50 keV silicon ion, free silicon atom of equal mass at rest, ion leaving at 30°. I let the collision swallow an excitation energy $Q$, kept the angle fixed, and used only momentum and energy conservation. The algebra says that, to first order in $Q$, the ion pays the whole bill. I wanted to see why the target gets off free.

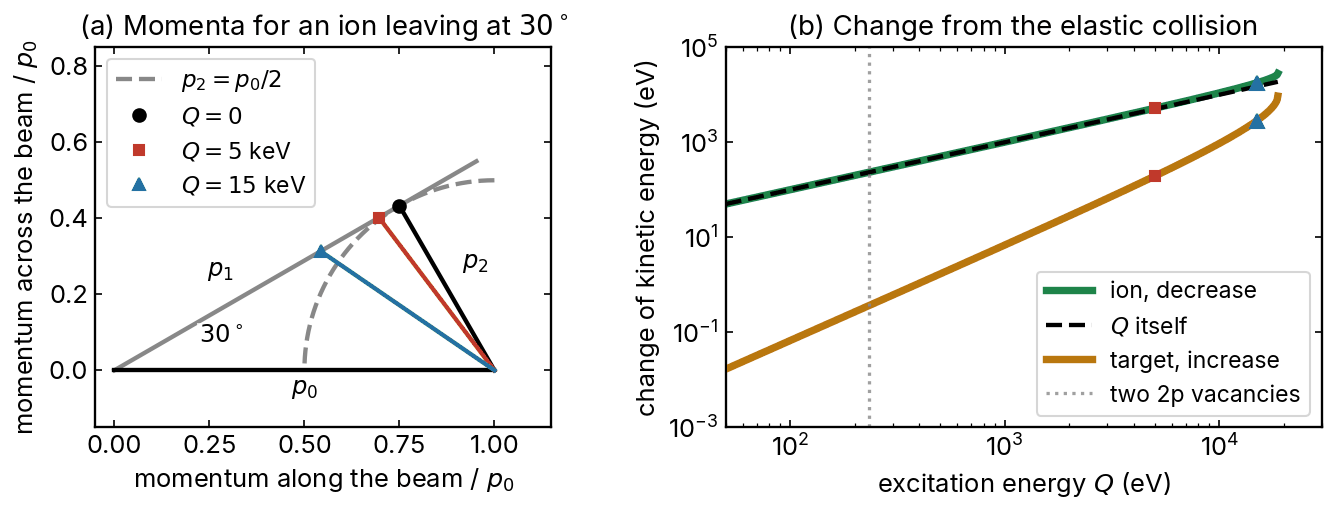

In (b) the green curve lies along the dashed line for most of its length, so the ion does pay. But the orange curve isn't zero: the target *gains* energy. Its straight part is also steeper than the green one. Following it from $Q=10^2$ to $10^3$ eV and counting the decades it climbs tells me which power of $Q$ I need to explain.

Idea: look at the corner under the black dot in (a). The target's momentum $p_2$ runs from the dot to the tip of $p_0$, and it meets the grey $p_1$ line at a right angle. So the elastic $p_2$ is the shortest distance from that tip to the line. With the angle fixed, excitation can only slide the dot down the line. Near a shortest distance, a small slide hardly changes the length. The dashed arc shows it: the red square has barely left it, the blue triangle clearly has.

Quick test with Pythagoras. If the dot slides by $s$ (in units of $p_0$), then $p_2^2$ grows by $s^2p_0^2$, and the target gains $E_0s^2$, where $E_0=50$ keV. From black dot to blue triangle I read about 0.21 along the beam and 0.12 across it:

$$s^2\approx0.21^2+0.12^2\approx0.059,\qquad E_0s^2\approx2.9\ \text{keV}.$$

The blue triangle on the orange curve agrees. The ion must supply this as well as $Q$, so it loses about $15+2.9=17.9$ keV. That's the small gap between green and dashed.

Now the power of $Q$. For a small slide the ion loses about $2E_0s\cos30^\circ$, which must equal $Q$. So $s$ is proportional to $Q$, and the target's gain is

$$E_0s^2\approx\frac{Q^2}{4E_0\cos^2 30^\circ}=\frac{Q^2}{3E_0}.$$

At $Q=15$ keV this gives only 1.5 keV, about half of what Pythagoras gave. The right triangle is still exact there; what has failed is $s\propto Q$. As $p_1$ gets shorter, each further step down the line takes less energy from the ion, while the target demands more. The dot must slide further for the same extra $Q$, and the orange curve bends upwards.

The dotted line marks the rough cost of two 2p vacancies, one per atom, from orbital energies of the free atom. It's a scale for $Q$, not a prediction that they form. Where orange crosses it, I can read off all that the target's kinetic energy would notice of those 232 eV.

So "zero to first order" has a picture: a right angle.